# Transient curl of a pad film wetted on one face

A polymer film that takes up water through one face swells there first and bends. Once the water has spread evenly, the film is longer but flat again. This derivation gives the curvature between these two flat states: a closed early-time formula with its peak, and the full solution that describes the return to zero.

## Premises and conventions

The film has thickness $h$. The coordinate $z$ runs from the wet face, $z=0$, to the sealed back, $z=h$. The premises are:

1. **Transport.** Water diffuses along $z$ with a constant diffusivity $D$, unaffected by stress. The film is dry at $t=0$. From then on the wet face is held at its saturated concentration, and no water crosses the back.
2. **Swelling.** Let $u(z,t)$ be the water concentration divided by its saturated value. The free linear swelling strain is isotropic and equals $e\,u$, so $e$ is the swelling strain at the wet face.
3. **Elasticity.** The film is isotropic and linearly elastic, with Young's modulus $E$ and Poisson ratio $\nu$ that are uniform and independent of water content.
4. **Bending.** Strains and slopes are small, linear plate theory applies, and straight normals stay straight. The strip carries no load and its weight is left out. Its edges are disregarded.

The curvature $\kappa$ is positive when the wet face is convex. All thicknesses refer to the dry film.

## Step 1: From water profile to curvature

Because swelling is isotropic in the plane, the strain $\varepsilon$ is taken equal in both in-plane directions. Straight normals make it linear in $z$:

$$\varepsilon(z)=\varepsilon_m+\kappa\left(\frac h2-z\right),$$

where $\varepsilon_m$ is the strain of the midplane. For $\kappa>0$ the wet face is the longer one, as the sign convention requires.

With equal in-plane stresses $\sigma$ and no stress through the thickness, Hooke's law reads $\varepsilon=(1-\nu)\sigma/E+e\,u$. Hence

$$\sigma=B\left[\varepsilon_m+\kappa\left(\frac h2-z\right)-e\,u\right],\qquad B=\frac{E}{1-\nu}.$$

A free strip has no resultant force and no resultant moment:

$$\int_0^h\sigma\,dz=0,\qquad \int_0^h\sigma\left(\frac h2-z\right)dz=0.$$

In the force balance the curvature term integrates to zero, because $h/2-z$ is odd about the midplane. This leaves

$$\varepsilon_m=\frac eh\int_0^h u\,dz.$$

In the moment balance the $\varepsilon_m$ term drops out for the same reason. Since $\int_0^h(h/2-z)^2dz=h^3/12$,

$$\boxed{\;\kappa(t)=\frac{12\,e}{h^3}\int_0^h\left(\frac h2-z\right)u(z,t)\,dz\;}$$

The modulus has cancelled. A uniform profile gives $\kappa=0$, whatever its level, so curl measures how unevenly the water is distributed about the midplane.

## Step 2: Scaled variables

Define

$$\zeta=\frac zh,\qquad \tau=\frac{Dt}{h^2},\qquad k=\frac{\kappa h}{e}.$$

The curvature formula becomes

$$k(\tau)=12\int_0^1\left(\tfrac12-\zeta\right)u(\zeta,\tau)\,d\zeta,$$

and the diffusion problem is

$$\frac{\partial u}{\partial\tau}=\frac{\partial^2u}{\partial\zeta^2},\qquad u(0,\tau)=1,\qquad \left.\frac{\partial u}{\partial\zeta}\right|_{\zeta=1}=0,\qquad u(\zeta,0)=0.$$

The scaled curvature therefore depends on $\tau$ alone. Thickness and diffusivity set the time scale $h^2/D$, while $e/h$ sets the curvature scale.

## Step 3: The early-time estimate

Before the back influences the profile, replace the film by a half-space. Its solution is

$$U(\zeta,\tau)=\operatorname{erfc}\left(\frac{\zeta}{2\sqrt\tau}\right).$$

This function satisfies the diffusion equation, the wet-face condition and the dry initial condition. Two of its moments are needed. Integration by parts, with

$$\frac{\partial U}{\partial\zeta}=-\frac{1}{\sqrt{\pi\tau}}\exp\left(-\frac{\zeta^2}{4\tau}\right),$$

gives

$$\int_0^\infty U\,d\zeta=\frac1{\sqrt{\pi\tau}}\int_0^\infty\zeta\exp\left(-\frac{\zeta^2}{4\tau}\right)d\zeta=\frac{2\tau}{\sqrt{\pi\tau}}=2\sqrt{\frac\tau\pi},$$

$$\int_0^\infty\zeta U\,d\zeta=\frac1{2\sqrt{\pi\tau}}\int_0^\infty\zeta^2\exp\left(-\frac{\zeta^2}{4\tau}\right)d\zeta=\frac{2\sqrt\pi\,\tau^{3/2}}{2\sqrt{\pi\tau}}=\tau.$$

Extending the curvature integral to infinity and inserting these moments yields

$$k_{\rm est}(\tau)=12\left(\sqrt{\frac\tau\pi}-\tau\right).$$

In the original variables,

$$\boxed{\;\kappa_{\rm est}(t)=\frac{12\,e}{h^3}\left[h\sqrt{\frac{Dt}{\pi}}-Dt\right]\;}$$

The first term is the total uptake acting at a lever arm of $h/2$. The second corrects for the depth to which the water has penetrated.

### Why the replacement is justified at early times

Two changes were made: $u$ was replaced by $U$, and the integral was extended beyond the back. Both can be bounded.

Let $w=u-U$. It satisfies the diffusion equation, starts at zero and vanishes at $\zeta=0$. At the back,

$$\left.\frac{\partial w}{\partial\zeta}\right|_{\zeta=1}=\frac1{\sqrt{\pi\tau}}\exp\left(-\frac1{4\tau}\right)>0.$$

By the maximum principle a negative minimum of $w$ would have to lie at the back, where it would require a slope that is zero or negative. The slope is positive, so $w\ge0$.

For an upper bound, compare $w$ with the reflected profile $\operatorname{erfc}[(2-\zeta)/(2\sqrt\tau)]$. This also satisfies the diffusion equation and starts at zero. It has the same slope as $w$ at the back and is positive at the wet face. The maximum principle, with its boundary form at the back, then gives

$$0\le w\le\operatorname{erfc}\left(\frac{2-\zeta}{2\sqrt\tau}\right)\le\operatorname{erfc}\left(\frac1{2\sqrt\tau}\right)\le\exp\left(-\frac1{4\tau}\right).$$

The last inequality uses $\operatorname{erfc}x\le\exp(-x^2)$ for $x\ge0$. The difference between the two curvatures is

$$k-k_{\rm est}=12\int_0^1\left(\tfrac12-\zeta\right)w\,d\zeta+12\int_1^\infty\left(\zeta-\tfrac12\right)U\,d\zeta.$$

Since $\int_0^1|\tfrac12-\zeta|\,d\zeta=\tfrac14$, the first term has magnitude at most $3\exp(-1/4\tau)$. The second is at most

$$12\int_1^\infty\zeta\exp\left(-\frac{\zeta^2}{4\tau}\right)d\zeta=24\,\tau\exp\left(-\frac1{4\tau}\right).$$

Therefore

$$|k-k_{\rm est}|\le(3+24\tau)\exp\left(-\frac1{4\tau}\right).$$

As $\tau\to0$ this bound vanishes faster than any power of $\tau$. Both terms of $k_{\rm est}$ are thus justified at early times.

## Step 4: The peak of the estimate

Completing the square in $\sqrt\tau$ gives

$$k_{\rm est}=12\left[\frac1{4\pi}-\left(\sqrt\tau-\frac1{2\sqrt\pi}\right)^2\right].$$

The maximum occurs when the squared term vanishes, at $\tau=1/(4\pi)$, and its value is $3/\pi$. Hence

$$\boxed{\;t_{\rm est}=\frac{h^2}{4\pi D},\qquad \kappa_{\rm est,max}=\frac{3\,e}{\pi h}\;}$$

Expressed through the peak, the estimate is

$$\frac{\kappa_{\rm est}}{\kappa_{\rm est,max}}=2\sqrt{\frac{t}{t_{\rm est}}}-\frac{t}{t_{\rm est}}.$$

It crosses zero at $t=4t_{\rm est}$ and is negative afterwards. To find out whether the film does the same, the sealed back must be included.

## Step 5: The full solution

The deficit $v=1-u$ obeys the same diffusion equation, with $v=0$ at the wet face, zero slope at the back and $v=1$ initially. The spatial modes that meet both boundary conditions are

$$\sin(a_n\zeta),\qquad a_n=\left(n+\tfrac12\right)\pi,\qquad n=0,1,2,\ldots$$

Each mode decays as $\exp(-a_n^2\tau)$. The modes are orthogonal on $0\le\zeta\le1$, with $\int_0^1\sin^2(a_n\zeta)\,d\zeta=\tfrac12$ and $\int_0^1\sin(a_n\zeta)\,d\zeta=1/a_n$. The initial value $v=1$ therefore has coefficients $2/a_n$, and

$$u=1-\sum_{n=0}^\infty\frac2{a_n}\sin(a_n\zeta)\exp(-a_n^2\tau).$$

The constant 1 produces no curvature. For each mode, $\cos a_n=0$ and $\sin a_n=(-1)^n$ give

$$\int_0^1\left(\tfrac12-\zeta\right)\sin(a_n\zeta)\,d\zeta=\frac1{2a_n}-\frac{(-1)^n}{a_n^2}.$$

Multiplying by $-12\times2/a_n$ and summing gives the scaled curvature:

$$\boxed{\;k(\tau)=-\sum_{n=0}^\infty\frac{c_n}{a_n^2}\exp(-a_n^2\tau),\qquad c_n=12-\frac{24(-1)^n}{a_n}\;}$$

## Step 6: One peak, then decay to zero

For $\tau>0$ the exponentials allow differentiation term by term:

$$\frac{dk}{d\tau}=\sum_{n=0}^\infty c_n\exp(-a_n^2\tau).$$

The signs of the coefficients settle the shape of the curve. The first is $c_0=12-48/\pi$, which is negative because $\pi<4$. For $n\ge1$, $a_n\ge3\pi/2>2$, so $c_n>0$. Now multiply the derivative by the positive factor $\exp(a_0^2\tau)$:

$$\exp(a_0^2\tau)\frac{dk}{d\tau}=c_0+\sum_{n=1}^\infty c_n\exp\left[-(a_n^2-a_0^2)\tau\right].$$

The right-hand side decreases strictly with $\tau$. It grows without limit as $\tau\to0$, because $c_n\to12$, and tends to the negative number $c_0$ as $\tau\to\infty$. It therefore changes sign once.

The curvature starts at zero, rises to a single peak and then falls steadily to zero. It stays positive at all finite times after wetting. The negative branch of the early-time estimate is an artefact of leaving out the sealed back.

Does the film ever curl the other way, as the early-time estimate predicts? The scaled curvature $k$ is plotted against $\tau$ for the estimate and the full solution, in a form that holds for any $h$, $D$ and $e$. The curves agree during the rise and stay close at the peak, but the estimate crosses zero at $\tau=$ 0.318, while the full solution stays positive and falls towards the flat state.

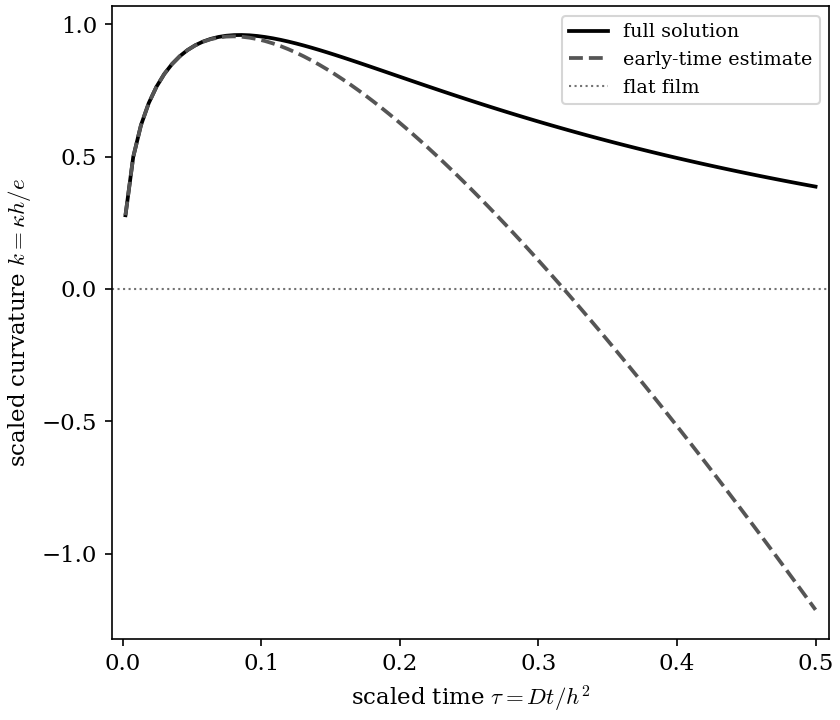

At late times the $n=0$ term dominates, since each other term decays faster. With $a_0=\pi/2$,

$$\kappa(t)\to\frac eh\,\frac{48(4-\pi)}{\pi^3}\exp\left(-\frac{\pi^2Dt}{4h^2}\right)\qquad(t\to\infty).$$

### What happens at the peak

The diffusion equation also gives the rate of curling directly. Differentiating the curvature integral and integrating by parts,

$$\frac{dk}{d\tau}=12\int_0^1\left(\tfrac12-\zeta\right)\frac{\partial^2u}{\partial\zeta^2}\,d\zeta=12\left\{\frac q2-\left[1-u(1,\tau)\right]\right\},$$

where $q=-\partial u/\partial\zeta$ at the wet face. The first term is water entering at the convex face, which increases the curl. The second is water moving towards the back, which reduces it. At the peak the two balance: the scaled gradient at the wet face is twice the concentration drop across the film.

## Numerical illustration: a polyurethane film

Take a polyurethane film of thickness 0.5 mm with $D=$ 5 × 10⁻¹² m²/s. The strip is a model with an assumed swelling strain $e=$ 0.002, an assumed length $L=$ 40 mm and an assumed width of 5 mm. The curvatures below are results for this model.

**Early-time estimate.** The peak time is

$$t_{\rm est}=\frac{h^2}{4\pi D},$$

which equals 3980 s, or 66.3 min. The peak curvature $3e/(\pi h)$ is 3.82 m⁻¹, corresponding to a radius of 262 mm.

**Full solution.** Setting the derivative of the series to zero gives a peak at $\tau=$ 0.0846, or 70.5 min. The curvature there is 3.84 m⁻¹. The full peak comes 6.3 % later than the estimated one and is 0.54 % higher.

The two results can be compared at multiples of $t_{\rm est}$:

| $t/t_{\rm est}$ | Time (min) | Estimate (m⁻¹) | Full solution (m⁻¹) |
|---|---|---|---|
| 1/4 | 16.6 | 2.86 | 2.86 |
| 1 | 66.3 | 3.82 | 3.84 |
| 4 | 265 | 0 | 2.42 |
| 9 | 597 | −11.5 | 0.908 |

The estimate serves for the rise and the peak in this example; the series is needed for the decay. In the full solution the curvature has fallen to one tenth of its peak after 887 min.

**Bow of the strip.** For small slopes the deflection $y$ obeys $d^2y/dx^2=\kappa$ in magnitude. Measured from the middle of the strip, $y=\kappa x^2/2$, so the ends are displaced by

$$b=\frac{\kappa L^2}{8}.$$

At the full peak this bow is 0.768 mm, and the slope at each end, $\kappa L/2$, is 0.0768. The same formula across the width gives a bow of 0.0120 mm, which is less than a tenth of the film thickness.

When the water has become uniform, the bow is zero and the midplane strain is $e$. The model strip is then flat and longer than the dry strip by $eL=$ 0.0800 mm.